Appendix: First-order hydrogen desorption peak and the error from its prefactor

PROBLEM

A Si(100) surface carrying dihydride is heated at a constant rate b = 2 K/s. The hydrogen signal has its maximum at Tp = 680 K. The following model is used.

• Each dihydride unit releases one H₂ molecule with a rate constant κ(T) = ν exp(−E/k_B T). The barrier E > 0 and the prefactor ν > 0 depend neither on coverage nor on temperature.
• Hydrogen does not readsorb, and dihydride does not exchange with other hydride states during the ramp.
• The signal is proportional to the instantaneous desorption rate.
• The ramp starts below Tp with a dihydride coverage θ₀ > 0.

The prefactor has the assumed value ν₀ = 10¹³ s⁻¹. It is assumed to be uncertain by a factor f = 10 in either direction. The peak temperature and the heating rate are taken as free of error.

(a) Derive the condition for the peak and show that it does not contain θ₀.
(b) Find the barrier E for ν = ν₀.
(c) Derive the shift of the inferred barrier caused by an error in ν, and evaluate it for the factor f.
(d) For each prefactor, with its own inferred barrier, find the rate constant at a growth temperature Tg = 800 K. Find also the temperature at which the inferred rate constant is insensitive to ν to first order.
(e) A second ramp runs at b₂ = 20 K/s. How accurately must its peak be located to tell ν₀ from ν₀/f and fν₀?

SOLUTION

(a) The peak condition

The coverage obeys dθ/dt = −κ(T) θ. Since dT = b dt, this becomes

dθ/dT = −(ν/b) θ exp(−E/k_B T).

With T₀ the starting temperature, integration gives

θ(T) = θ₀ exp[ −(ν/b) ∫ exp(−E/k_B T′) dT′ ], with T′ running from T₀ to T.

The desorption rate per kelvin is R = −dθ/dT = (ν/b) θ exp(−E/k_B T). Its logarithmic derivative is

d ln R/dT = (1/θ) dθ/dT + E/(k_B T²) = E/(k_B T²) − (ν/b) exp(−E/k_B T).

The initial coverage multiplies R by a constant and drops out of this derivative. The first term on the right falls from infinity to zero as T rises from zero to infinity. The second term, without its minus sign, rises from zero to ν/b. The two are therefore equal at one temperature. The derivative is positive below it and negative above it, so this temperature is the maximum:

E/(k_B Tp²) = (ν/b) exp(−E/k_B Tp).

Both sides have the unit K⁻¹. Neither θ₀ nor T₀ appears.

(b) The barrier

Define the dimensionless barrier x = E/(k_B Tp). Multiplying the peak condition by Tp exp(x) gives

x exp(x) = ν Tp/b.

For positive x the left side rises steadily from zero, so there is one solution. It is written x = W(νTp/b), where W is the positive branch of the Lambert function, defined by W(n) exp[W(n)] = n for n > 0. Hence

E = k_B Tp W(νTp/b).

The argument for ν = ν₀ is

ν₀Tp/b = (10¹³ s⁻¹)(680 K)/(2 K/s) = 3.40 × 10¹⁵,

which is dimensionless. The solution is x₀ = 32.29. With k_B Tp = 0.05860 eV, the barrier is

E₀ = (0.05860 eV)(32.29) = 1.892 eV.

This is the barrier of the model with the assumed prefactor.

(c) The prefactor error

Take the logarithm of x exp(x) = νTp/b at fixed Tp and b:

ln x + x = ln ν + ln(Tp/b).

Differentiation gives (1 + 1/x) dx = d ln ν. Since dE = k_B Tp dx and 1/x = k_B Tp/E,

dE = k_B Tp d ln ν/(1 + k_B Tp/E).

A prefactor taken too large thus gives a barrier that is too large. The coefficient at ν₀ is

dE/d ln ν = (0.05860 eV)/(1 + 1/32.29) = 56.84 meV.

For a factor f the logarithmic change is ln f = 2.303, and the linear estimate of the shift is

δE = (56.84 meV)(2.303) = 130.9 meV.

The finite shifts follow from the formula for E without linearisation:

upward, ν = fν₀: E = 2.023 eV, a change of +131.0 meV;
downward, ν = ν₀/f: E = 1.761 eV, a change of −130.7 meV.

The upward shift exceeds the linear estimate and the downward shift falls short of it. The reason is that the coefficient k_B Tp x/(1 + x) grows with x, and x grows with ν.

(d) The rate constant

The error in ν and the error in E enter κ with opposite effects. For a barrier inferred from the peak, E/(k_B T) = (Tp/T) x, so that

ln κ(T) = ln ν − (Tp/T) x, with ν in s⁻¹ inside the logarithm.

From part (c), dx/d ln ν = x/(1 + x). Therefore

d ln κ(T)/d ln ν = 1 − (Tp/T) x/(1 + x).

If E were held fixed instead, this derivative would be 1, and an error by the factor f in ν would pass in full into κ. With the barrier inferred anew, the derivative at Tg and ν₀ is

1 − (680 K/800 K)(32.29/33.29) = 0.176.

The rate constants at Tg, computed from κ = ν exp(−E/k_B Tg) with the matching pairs, are

ν₀/f: κ = 8.03 s⁻¹;
ν₀: κ = 12.0 s⁻¹;
fν₀: κ = 18.0 s⁻¹.

Raising the prefactor by the factor 10 multiplies the extrapolated rate constant by 1.50.

The derivative vanishes at

T* = Tp x₀/(1 + x₀) = Tp/(1 + k_B Tp/E₀) = (680 K)/(1 + 1/32.29) = 659.6 K.

This lies below the peak by Tp/(1 + x₀) = 20.4 K. The next order follows from a second differentiation:

d² ln κ(T)/d(ln ν)² = −(Tp/T) x/(1 + x)³.

It is negative for every ν, so ln κ(T*) has its maximum at ν₀ when plotted against ln ν. An error of either sign lowers the inferred κ(T*). For fν₀ the reduction is 0.23 percent, and for ν₀/f it is 0.25 percent. In this model, a single peak therefore determines the rate constant near T* much more closely than it determines ν or E separately.

Temperature T is the varied quantity in the figure, which shows the inferred rate constants for ν₀/f and fν₀, each divided by that for ν₀, with Tp = 680 K, b = 2 K/s, ν₀ = 10¹³ s⁻¹ and f = 10 held fixed. The two curves meet close to T*, just below the line for ν₀. Well above T* the larger prefactor gives the larger rate constant, and well below T* it gives the smaller one.

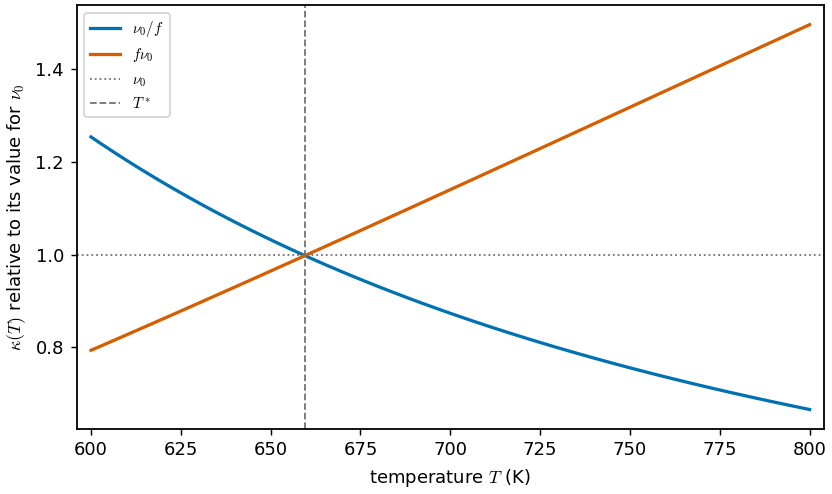

(e) A second heating rate

Now E and ν are held fixed as a pair, and the peak moves with the heating rate. Let z = E/(k_B T₂), where T₂ is the peak temperature at b₂. Substituting T₂ = E/(k_B z) into the peak condition gives

z² exp(z) = νE/(k_B b₂).

The right side is dimensionless: s⁻¹ times K, divided by K/s. Taking the square root and dividing by 2 gives

(z/2) exp(z/2) = ½ √[νE/(k_B b₂)].

Hence z = 2 W(½ √[νE/(k_B b₂)]) and T₂ = E/(k_B z). The three pairs, which share the peak at 680 K in the first ramp, now separate:

ν₀/f with E = 1.761 eV: T₂ = 732.5 K;
ν₀ with E = 1.892 eV: T₂ = 728.8 K;
fν₀ with E = 2.023 eV: T₂ = 725.7 K.

The order of these temperatures follows from the peak condition written as b = (νk_B T²/E) exp(−E/k_B T). At fixed E and ν,

d ln b/d ln T = 2 + E/(k_B T).

A larger prefactor brings a larger inferred barrier, and this derivative is then larger at every temperature. The same increase in ln b is reached with a smaller rise in peak temperature.

The central value differs from its neighbours by 3.6 K and 3.2 K. An assignment to the nearest of the three predictions is correct if the error in T₂ is below half the smaller spacing, that is, below

½ (3.2 K) = 1.6 K.

This tolerance applies to the second peak with the first peak held at 680 K.

RESULT

For the assumed prefactor, the peak gives E₀ = 1.892 eV. An error in the prefactor changes this barrier by dE = k_B Tp d ln ν/(1 + k_B Tp/E), which amounts to 130.9 meV in the linear estimate for a factor of 10. The second ramp separates the three prefactors if its peak is located to better than 1.6 K.